\section{Spin weights of fully fluxional ions: a lost sign representation}

The attempt in Section~\ref{sec:wrong} is wrong: it omits conjugation with the sign representation and so gives H$_3^+$ a $J=0$ ground level.

\subsection{Premises}

Let an ion contain $N$ protons, fermions of spin $1/2$, and let every permutation $P$ in $S_N$ be feasible. The Hamiltonian is independent of nuclear spin. The weight $g_\lambda$ is the number of allowed states per rovibronic level of species $\lambda$, apart from the factor $2J+1$; only proton spins are counted. Species are labelled by partitions of $N$, with real characters $\chi_\lambda$. For $S_3$, $A_1=[3]$, $E=[2,1]$ and $A_2=[1^3]$. The inversion $E^*$ leaves spins unchanged, so both parities have equal weights and parity labels are omitted. By Schur--Weyl duality the spin space decomposes as
\begin{equation}
(\mathbf{C}^2)^{\otimes N}=\bigoplus_I\,(2I+1)\,\mu_I ,\qquad \mu_I=[N/2+I,\;N/2-I],
\label{eq:spin}
\end{equation}
where $I$ is the total proton spin. For $N=3$, $I=3/2$ is called ortho and $I=1/2$ para.

Model H$_3^+$ as a rigid equilateral triangle in a totally symmetric vibronic state. Planarity gives $C=B/2$, so the term values are
\begin{equation}
F(J,K)=B\left[J(J+1)-\frac{K^2}{2}\right],\qquad K=|k|\le J,
\label{eq:terms}
\end{equation}
with $k$ the projection of the angular momentum on the normal. A cyclic permutation acts as a rotation by $2\pi/3$ about the normal and multiplies $|J,k\rangle$ by $e^{\pm2\pi ik/3}$. A transposition acts as a half turn about an in-plane axis, sends $k$ to $-k$ and multiplies $|J,0\rangle$ by $(-1)^J$. Hence $K=0$ gives $A_1$ for even $J$ and $A_2$ for odd $J$, the pairs with $K=3,6,\dots$ give $A_1\oplus A_2$, and all other pairs give $E$.

\subsection{The wrong attempt}
\label{sec:wrong}

Since the protons are indistinguishable, the attempt requires of the complete state
\begin{equation}
P\Psi=\Psi\qquad\mbox{(wrong)}.
\label{eq:fault}
\end{equation}
By character orthogonality, $\lambda\otimes\mu_I$ contains the totally symmetric species once if $\lambda=\mu_I$ and otherwise not at all. Equation~(\ref{eq:spin}) then assigns the weight $2I+1$ to $\mu_I$ itself. For H$_3^+$,
\begin{equation}
g_{A_1}:g_{A_2}:g_E=4:0:2\qquad\mbox{(wrong)},
\label{eq:wrong}
\end{equation}
and the lowest level would be the ortho level $(J,K)=(0,0)$.

\subsection{The symptom}

Counting states does not expose the slip: weights times dimensions give $4\cdot1+2\cdot2=2^3$, as they should. Writing out one state does. The $J=0$ function is independent of orientation, so its product with the spin function $|{\uparrow\uparrow\uparrow}\rangle$ is unchanged when two protons are exchanged. The attempt counts this product among its four ground states, although the Pauli principle demands a change of sign. No other spin function rescues the level: every product of three spin-$1/2$ basis states contains two equal factors and vanishes on antisymmetrisation.

\subsection{The faulty line}

The fault is Eq.~(\ref{eq:fault}), which is the condition for bosons. For protons it must read
\begin{equation}
P\Psi=\mathrm{sgn}(P)\,\Psi .
\label{eq:pauli}
\end{equation}

\subsection{The mended derivation}

Multiplication by the sign representation exchanges the rows and columns of a Young diagram: $\mathrm{sgn}\,\chi_\mu=\chi_{\mu'}$, where $\mu'$ is the conjugate partition. The number of functions in $\lambda\otimes\mu_I$ that obey Eq.~(\ref{eq:pauli}) is therefore
\begin{equation}
\frac{1}{N!}\sum_P \mathrm{sgn}(P)\,\chi_\lambda(P)\,\chi_{\mu_I}(P)=\delta_{\lambda,\mu_I'} .
\end{equation}
Since $\mu_I$ occurs $2I+1$ times in Eq.~(\ref{eq:spin}),
\begin{equation}
g_\lambda=2I+1\quad\mbox{for}\quad\lambda=\mu_I'=[2^{\,N/2-I},1^{\,2I}],
\label{eq:right}
\end{equation}
where exponents count repeated rows. Species with more than two columns have weight zero.

For H$_3^+$, $[3]'=[1^3]$ and $[2,1]$ is self-conjugate, so
\begin{equation}
g_{A_1}:g_{A_2}:g_E=0:4:2 .
\end{equation}
The levels with $K=0$ and even $J$, including $J=0$, are absent.

For fully scrambling CH$_5^+$ the group is $G_{240}=S_5\times\{1,E^*\}$. Let $A$, $G$, $H$ denote dimensions 1, 4, 5, and the subscripts 1 and 2 a positive and a negative character for a transposition. The spins $I=5/2,\,3/2,\,1/2$ belong to $[5]$, $[4,1]$, $[3,2]$, whose conjugates are $A_2=[1^5]$, $G_2=[2,1^3]$, $H_2=[2^2,1]$. Thus
\begin{equation}
g_{A_2}:g_{G_2}:g_{H_2}=6:4:2 ,
\end{equation}
with $6\cdot1+4\cdot4+2\cdot5=2^5$. The wrong attempt gives these weights to $A_1$, $G_1$ and $H_1$, all three forbidden.

\subsection{Size of the error for H$_3^+$}

Take an assumed model constant $B=44\,\mathrm{cm}^{-1}$. Both treatments place the lowest para level, $(1,1)$, at $3B/2$. The lowest ortho level is $(1,0)$, at $2B$, so the ortho-minus-para gap is $B/2=22\,\mathrm{cm}^{-1}$. The attempt gives $-3B/2=-66\,\mathrm{cm}^{-1}$, which has the wrong sign and is off by $2B=88\,\mathrm{cm}^{-1}$.

For thermal equilibrium between the spin species, put $x=hcB/k_{\mathrm B}T$ and let $Z_\lambda$ be the sum of $(2J+1)e^{-xF/B}$ over levels of species $\lambda$, each $E$ pair counted once. The correct and wrong ortho-to-para ratios are
\begin{equation}
R=\frac{4Z_{A_2}}{2Z_E},\qquad R_{\mathrm w}=\frac{4Z_{A_1}}{2Z_E}.
\label{eq:ratios}
\end{equation}
The terms with $K>0$ cancel in $Z_{A_1}-Z_{A_2}$, and Jacobi's identity gives
\begin{equation}
R_{\mathrm w}-R=\frac{2}{Z_E}\sum_{J=0}^\infty(-1)^J(2J+1)e^{-xJ(J+1)}
=\frac{2}{Z_E}\prod_{n=1}^\infty\left(1-e^{-2nx}\right)^3 .
\end{equation}
The product is positive, so the attempt overestimates the ratio at every finite temperature. Summing Eq.~(\ref{eq:ratios}) over $K\le11$ and $J-K\le8$ gives for the model:
\begin{center}
\begin{tabular}{cccc}
\hline
$T$ (K) & $R$ & $R_{\mathrm w}$ (wrong) & $R_{\mathrm w}/R$\\
\hline
20 & 0.411 & 76.9 & 187\\
50 & 0.985 & 4.13 & 4.20\\
100 & 1.05 & 1.35 & 1.29\\
\hline
\end{tabular}
\end{center}
As $T\to0$ the lowest level of each species dominates its sum, and
\begin{equation}
R\simeq2e^{-x/2},\qquad R_{\mathrm w}\simeq\frac{2}{3}\,e^{3x/2},\qquad \frac{R_{\mathrm w}}{R}\simeq\frac{1}{3}\,e^{2x}.
\end{equation}
In this limit the equilibrium ensemble is pure para, whereas the wrong attempt makes it pure ortho.

The plot below shows the equilibrium ratios $R$ and $R_{\mathrm w}$ of Eq.~(\ref{eq:ratios}) against temperature for $B=44\,\mathrm{cm}^{-1}$, together with their low-temperature forms. On cooling the two ratios separate and join these forms, $R$ falling towards zero and $R_{\mathrm w}$ growing without bound. At high temperature both approach 1, so the lost sign representation is hidden in a warm ensemble.

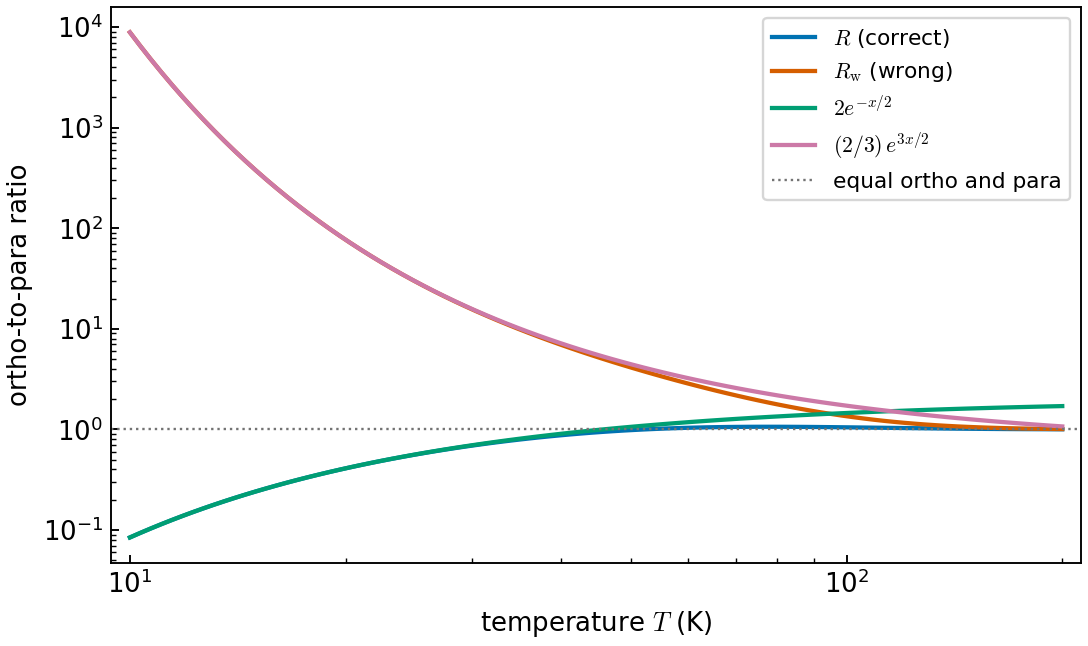

